# Critical-path number and the chip speed distribution

## 1. Premises and notation

A chip meets a clock frequency $f$ when the slowest of its critical paths fits into the period $1/f$. We describe the paths by four premises.

1. **Equal paths.** The chip has $N$ critical paths, each with the same nominal delay $m$. A path delay includes everything that must fit into one clock period.
2. **Die-to-die (global) variation.** Each die has one random delay shift $G$, which adds equally to all its paths. It is Gaussian with mean zero and standard deviation $g$.
3. **Within-die (local) variation.** Path $i$ has a further shift $wX_i$, with $w>0$. The $X_i$ are standard Gaussian variables, independent of one another and of $G$.
4. **Fixed parameters.** The values of $m$, $w$ and $g$ do not change with $N$, and the Gaussian laws hold over their whole range, tails included.

The delay of path $i$ and the delay of the chip are then

$$D_i=m+G+wX_i,\qquad T=\max_{1\le i\le N}D_i. \tag{1}$$

A single path has mean $m$ and variance $\sigma_1^2=g^2+w^2$. Two different paths share $G$, so over a population of dies their correlation coefficient is $g^2/\sigma_1^2$. The paths are independent in the conditional sense: on a die with given $G$, their delays are independent.

We write $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ for the standard Gaussian density, $\Phi(x)$ for its cumulative distribution, and $Q(x)=1-\Phi(x)$ for its upper tail. Logarithms are natural. Limits refer to $N\to\infty$ unless stated otherwise, and $o(a)$ denotes a term whose ratio to $a$ tends to zero. We take $N\ge3$ and abbreviate

$$\ell=\sqrt{2\ln N}.$$

## 2. Separating global from local variation

Adding the same number to every path does not change which path is slowest. The common terms therefore come out of the maximum:

$$T=m+G+wM_N,\qquad M_N=\max_i X_i. \tag{2}$$

Let $\mu_N$ and $v_N$ be the mean and variance of $M_N$. Because $M_N$ is built from the $X_i$, it is independent of $G$. Means add, and variances of independent terms add, so the chip delay has mean and variance

$$\mu_T=m+w\mu_N,\qquad \sigma_T^2=g^2+w^2v_N. \tag{3}$$

The global sigma is absent from the mean, and it enters the variance unchanged whatever the path count. All dependence on $N$ sits in the two pure numbers $\mu_N$ and $v_N$.

The maximum is at most $x$ when every $X_i$ is at most $x$. Independence turns this joint probability into a product, and differentiation gives the density $p_N$:

$$P(M_N\le x)=\Phi(x)^N,\qquad p_N(x)=N\varphi(x)\Phi(x)^{N-1}. \tag{4}$$

Hence, for any finite $N$,

$$\mu_N=\int_{-\infty}^{\infty}x\,p_N(x)\,dx,\qquad v_N=\int_{-\infty}^{\infty}(x-\mu_N)^2p_N(x)\,dx. \tag{5}$$

## 3. Locating the slowest path

### A bound on the Gaussian tail

Since $\Phi^N=(1-Q)^N$, the distribution of the maximum rises from near zero to near one where $Q$ is of order $1/N$. At large $N$ this is far out in the tail. Define the logarithmic decay rate of the tail,

$$\lambda(x)=-\frac{d}{dx}\ln Q(x)=\frac{\varphi(x)}{Q(x)}.$$

From $\varphi'=-x\varphi$, the derivative of $\varphi(x)/x$ is $-(1+1/x^2)\varphi(x)$. Integrating from $x>0$ to infinity gives

$$\frac{\varphi(x)}{x}=\int_x^\infty\left(1+\frac1{y^2}\right)\varphi(y)\,dy.$$

The bracket lies between $1$ and $1+1/x^2$ over the range of integration. The right side therefore lies between $Q(x)$ and $(1+1/x^2)Q(x)$. Multiplying through by $x/Q(x)$ yields

$$x<\lambda(x)<x+\frac1x\qquad(x>0). \tag{6}$$

### The level that one path exceeds on average

The expected number of paths on a die with $X_i>x$ is $NQ(x)$. Define the level $b$ by setting this number to one:

$$NQ(b)=1. \tag{7}$$

For $N\ge3$ the level $b$ is positive, and it grows without bound as $N$ grows. Substitute $Q(b)=\varphi(b)/\lambda(b)$ into (7), take logarithms and multiply by two:

$$\ell^2=b^2+\ln(2\pi b^2)+\varepsilon,\qquad \varepsilon=2\ln\frac{\lambda(b)}{b}. \tag{8}$$

By (6) and the inequality $\ln(1+y)<y$ for $y>0$, we have $0<\varepsilon<2/b^2$. Dividing (8) by $b^2$ shows that $\ell/b\to1$. We may then replace $b^2$ by $\ell^2=2\ln N$ inside the logarithm, at the cost of a term that tends to zero:

$$\ell^2-b^2=\ln(4\pi\ln N)+o(1).$$

Dividing by $\ell+b$ gives $\ell-b$, which is thus of order $(\ln\ell)/\ell$. Replacing the divisor $\ell+b$ by $2\ell$ changes the quotient by a term of order $(\ln\ell)^2/\ell^3$, which is $o(1/\ell)$. Therefore

$$b=\ell-\frac{\ln(4\pi\ln N)}{2\ell}+o(1/\ell). \tag{9}$$

## 4. The shape of the distribution

By (6), the tail near $b$ decays at a rate close to $b$, so it falls by a factor $e$ over a distance of about $1/b$. We measure the maximum from $b$ in units of this distance:

$$Z_N=b\,(M_N-b).$$

Integrating the definition of $\lambda$ and using (7) gives the expected number of paths above the level $b+z/b$:

$$q_N(z)\equiv NQ(b+z/b)=\exp\left[-\int_b^{b+z/b}\lambda(x)\,dx\right]. \tag{10}$$

Fix $z$, and take $N$ large enough that $b+z/b>0$. Split $\lambda$ into $x$ and a remainder. The first part integrates to

$$\int_b^{b+z/b}x\,dx=z+\frac{z^2}{2b^2}.$$

The remainder lies between $0$ and $1/x$, so its integral is at most $|\ln(1+z/b^2)|$ in magnitude. As $b\to\infty$ the whole integral tends to $z$, and $q_N(z)\to e^{-z}$. Equation (4) then gives

$$P(Z_N\le z)=\left[1-\frac{q_N(z)}{N}\right]^N\longrightarrow\exp(-e^{-z}). \tag{11}$$

The limit is the standard Gumbel distribution. The slowest path thus lies near $b$, which increases with $N$, and scatters on the scale $1/b$, which decreases with $N$.

## 5. Mean and variance of the scaled maximum

### Moments of the limit

A variable $Z$ with the Gumbel distribution has density $e^{-z}\exp(-e^{-z})$. The substitution $y=e^{-z}$ turns its moment generating function into Euler's gamma integral:

$$E[e^{kZ}]=\int_0^\infty y^{-k}e^{-y}\,dy=\Gamma(1-k)\qquad(k<1).$$

The mean and variance are the first and second derivatives of $\ln E[e^{kZ}]$ at $k=0$. The Taylor series of the log-gamma function is

$$\ln\Gamma(1-k)=\gamma k+\frac{\pi^2}{6}\,\frac{k^2}{2}+\cdots,$$

where $\gamma$ is Euler's constant, 0.5772. Hence

$$E[Z]=\gamma,\qquad \operatorname{Var}Z=\frac{\pi^2}{6}. \tag{12}$$

### Why the moments converge

To carry (12) over to $Z_N$, we must show that its tails contribute no extra weight in the limit. Integration by parts expresses the moments through tail probabilities:

$$E[Z_N]=\int_0^\infty\big[P(Z_N>s)-P(Z_N<-s)\big]\,ds,$$

$$E[Z_N^2]=\int_0^\infty 2s\,\big[P(Z_N>s)+P(Z_N<-s)\big]\,ds.$$

We bound these probabilities in three ranges.

**Upper tail.** The probability that at least one path exceeds a level is at most the expected number that do. Since $\lambda(x)>b$ for $x\ge b$, equation (10) gives $P(Z_N>s)\le q_N(s)\le e^{-s}$.

**Lower tail, $0\le s\le b^2$.** Here $\lambda(x)>x$ gives $\ln q_N(-s)\ge s-s^2/(2b^2)\ge s/2$. Together with $(1-q/N)^N\le e^{-q}$, this yields $P(Z_N<-s)\le\exp(-e^{s/2})$.

**Lower tail, $s>b^2$.** Put $u=s/b-b$, which is positive. Then $P(Z_N<-s)=Q(u)^N\le2^{1-N}Q(u)$, because $Q(u)<1/2$. The integrals of $Q(u)$ and $uQ(u)$ over $u>0$ are $1/\sqrt{2\pi}$ and $1/4$. This range therefore contributes, in magnitude, at most

$$2^{1-N}\frac{b}{\sqrt{2\pi}}\qquad\text{and}\qquad 2^{2-N}b^2\left(\frac{b}{\sqrt{2\pi}}+\frac14\right)$$

to the first and second moments. Both bounds tend to zero, since $b$ grows like $\sqrt{2\ln N}$.

In the first two ranges the bounds do not depend on $N$ and remain integrable after multiplication by $s$. The dominated convergence theorem then gives $E[Z_N]\to\gamma$ and $\operatorname{Var}Z_N\to\pi^2/6$.

## 6. The chip delay at large path count

Undoing the scaling with $M_N=b+Z_N/b$ gives

$$\mu_N=b+\frac{\gamma}{b}+o(1/b),\qquad v_N=\frac{\pi^2}{6b^2}\,[1+o(1)].$$

Insert (9) for the first term of the mean, use $b/\ell\to1$ in the other terms, and substitute into (3):

$$\mu_T=m+w\left[\ell-\frac{\ln(4\pi\ln N)-2\gamma}{2\ell}+o(1/\ell)\right], \tag{13}$$

$$\sigma_T^2=g^2+\frac{\pi^2w^2}{12\ln N}\,[1+o(1)]. \tag{14}$$

The correction to $\ell$ in (13) is negative and tends to zero like $\ln\ln N/\sqrt{\ln N}$. Under premises 1 to 4, the leading-order result at large $N$ is therefore

$$\boxed{\;\mu_T\approx m+w\sqrt{2\ln N},\qquad \sigma_T^2\approx g^2+\frac{\pi^2w^2}{12\ln N}\;} \tag{15}$$

**Local variation mainly shifts the mean.** It adds about $w\ell$ to the mean delay, while the standard deviation of its contribution is about $\pi w/(\sqrt6\,\ell)$. The ratio of this scatter to the shift is $\pi/(2\sqrt6\ln N)$ at leading order and tends to zero.

**Global variation sets the spread when it exceeds a threshold.** The two terms of the variance in (3) are equal at

$$g_*=w\sqrt{v_N}\approx\frac{\pi w}{\sqrt{12\ln N}}. \tag{16}$$

For $g>g_*$ the global term is the larger. The threshold tends to zero, so any fixed $g>0$ dominates at sufficiently large $N$. For $g=0$ the whole spread is local.

**The path count acts logarithmically.** Multiplying $N$ by a fixed factor $r$ adds $2\ln r$ to $\ell^2$, and so adds $(\ln r)/\ell+o(1/\ell)$ to $\ell$. The correction term in (13) changes by $o(1/\ell)$. The mean delay therefore changes by

$$\Delta\mu_T\approx\frac{w\ln r}{\sqrt{2\ln N}}. \tag{17}$$

## 7. From delay to timing yield

The timing yield at clock period $t$ is $Y(t)=P(T\le t)$. Take $g>0$. In (2) we can hold either $G=gu$ or $M_N=x$ fixed and then average over it, which gives two equivalent forms:

$$Y(t)=\int_{-\infty}^{\infty}\varphi(u)\,\Phi\!\left(\frac{t-m-gu}{w}\right)^{N}du=\int_{-\infty}^{\infty}p_N(x)\,\Phi\!\left(\frac{t-m-wx}{g}\right)dx. \tag{18}$$

The fraction of chips that meet frequency $f$ is $Y(1/f)$, so (18) is also the chip speed distribution. For a target yield $p$, the required period $t_p$ solves $Y(t_p)=p$, and the corresponding frequency is $f_p=1/t_p$.

### The body of the distribution

Write $R=w(M_N-\mu_N)$ and $a=(t-\mu_T)/g$. The second form of (18) becomes $Y=E[\Phi(a-R/g)]$. Taylor's theorem gives, for some intermediate point $\xi$,

$$\Phi(a-R/g)=\Phi(a)-\varphi(a)\frac Rg+\frac12\varphi'(\xi)\frac{R^2}{g^2}.$$

The linear term averages to zero, and $E[R^2]=w^2v_N$. The magnitude of $\varphi'$ is largest at $\xi=\pm1$, where it equals $1/\sqrt{2\pi e}$. Consequently, for every $t$,

$$\left|Y(t)-\Phi\!\left(\frac{t-\mu_T}{g}\right)\right|\le\frac{w^2v_N}{2\sqrt{2\pi e}\;g^2}. \tag{19}$$

The bound tends to zero with $v_N$. The yield curve thus approaches the Gaussian curve of the global variation, displaced by $w\mu_N$. With $z_p$ defined by $\Phi(z_p)=p$, the period for a fixed target yield at large $N$ is

$$t_p\approx m+w\mu_N+g\,z_p. \tag{20}$$

In this timing budget, the path count fixes the multiplier of $w$, and the yield target fixes the multiplier of $g$.

### Rare failures

Equation (19) bounds an absolute error, so it does not fix the relative error of a failure probability smaller than the bound. For that purpose, note that the chip fails if its first path fails, and that its failure probability is at most the sum of the $N$ path failure probabilities:

$$Q\!\left(\frac{t-m}{\sigma_1}\right)\le1-Y(t)\le N\,Q\!\left(\frac{t-m}{\sigma_1}\right). \tag{21}$$

By (6), $\ln Q(x)$ behaves as $-x^2/2$ at large $x$. As $t\to\infty$ at fixed $N$, both sides of (21) then show that $\ln[1-Y(t)]$ behaves as $-t^2/(2\sigma_1^2)$. The far tail decays with the single-path sigma. When $v_N<1$, we have $\sigma_T<\sigma_1$, and a Gaussian with the chip's mean and variance underestimates sufficiently rare failures.

## 8. Numerical illustration: a graphics processor

Consider a model graphics processor with $N=$ 10000 near-critical paths, treated as equal according to premises 1 to 4. The assumed parameters are a nominal delay $m=$ 400 ps, a within-die sigma $w=$ 12 ps and a die-to-die sigma $g=$ 16 ps. All results below belong to this model. The target yield is 99%.

**Mean and spread.** The path count gives $\ell=$ 4.292, and solving (7) gives $b=$ 3.719. Numerical integration of (5) provides the finite-$N$ values against which we compare the asymptotic formulas.

| Method | $\mu_N$ | $\mu_T$ (ps) | $v_N$ | $\sigma_T$ (ps) |
|---|---|---|---|---|
| Leading order, (15) | 4.292 | 451.5 | 0.0893 | 16.40 |
| With mean correction, (13) and (14) | 3.873 | 446.5 | 0.0893 | 16.40 |
| Finite $N$, (3) and (5) | 3.852 | 446.2 | 0.0925 | 16.41 |

The leading-order formula overestimates the mean by 5.3 ps. The correction in (13) reduces the excess to 0.26 ps.

A single path has a standard deviation of 20.0 ps, and local variation supplies 36% of its variance. The chip is slower on average by 46.2 ps, and its distribution is narrower: local variation supplies 4.9% of the chip variance. The threshold (16), evaluated with the finite-$N$ variance, is $g_*=$ 3.65 ps, which lies below the assumed $g$.

As the path count grows, the delay of the slowest path moves to longer times in ever smaller steps, and its distribution becomes narrower and skewed toward the slow side. The figure shows the exact density of $m+wM_N$ from (4), which is the chip delay on dies with $G=0$, for $m=$ 400 ps and $w=$ 12 ps. For $N=$ 10000 its standard deviation is only 3.65 ps; adding the global shift $G$ broadens it to 16.41 ps and leaves the marked mean $\mu_T$ unchanged.

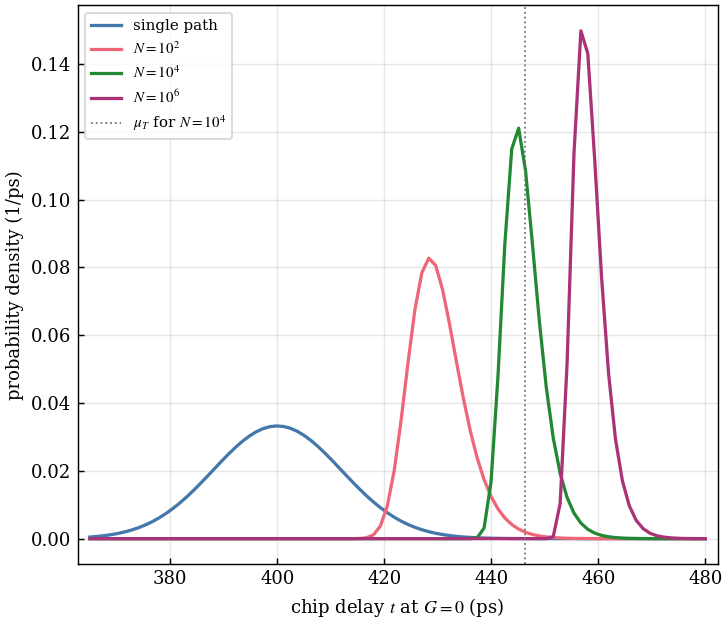

**Yield.** The bound (19) is 0.63 percentage points. With $z_p=$ 2.326, the budget (20) gives a period of 483.4 ps, against 484.5 ps from solving (18). A period chosen so that a single path meets the target, $m+z_p\sigma_1=$ 446.5 ps, gives a chip yield of 50.8%.

At the longer period $\mu_T+5\sigma_T$, equation (18) gives a failure probability of 3.8 × 10⁻⁷. This exceeds the Gaussian estimate $Q(5)=$ 2.9 × 10⁻⁷ and lies below the upper bound of 7.1 × 10⁻⁷ from (21).

**Changing one parameter at a time.** The following values come from (3), (5) and (18).

| Case | $\mu_T$ (ps) | $\sigma_T$ (ps) | $t_p$ (ps) | $f_p$ (GHz) |
|---|---|---|---|---|
| Baseline | 446.2 | 16.41 | 484.5 | 2.064 |
| $w$ halved | 423.1 | 16.10 | 460.6 | 2.171 |
| $g$ halved | 446.2 | 8.79 | 467.1 | 2.141 |
| $N$ multiplied by 10 | 452.6 | 16.33 | 490.7 | 2.038 |

Ten times as many paths add 6.39 ps to the mean, compared with 6.44 ps from (17). Halving the within-die sigma lowers the mean by 23.1 ps and the standard deviation by 0.31 ps. Halving the die-to-die sigma leaves the mean unchanged and lowers the standard deviation by 7.6 ps. Of these two reductions, halving the global sigma gives the narrower delay distribution, and halving the local sigma gives the higher clock frequency at the target yield.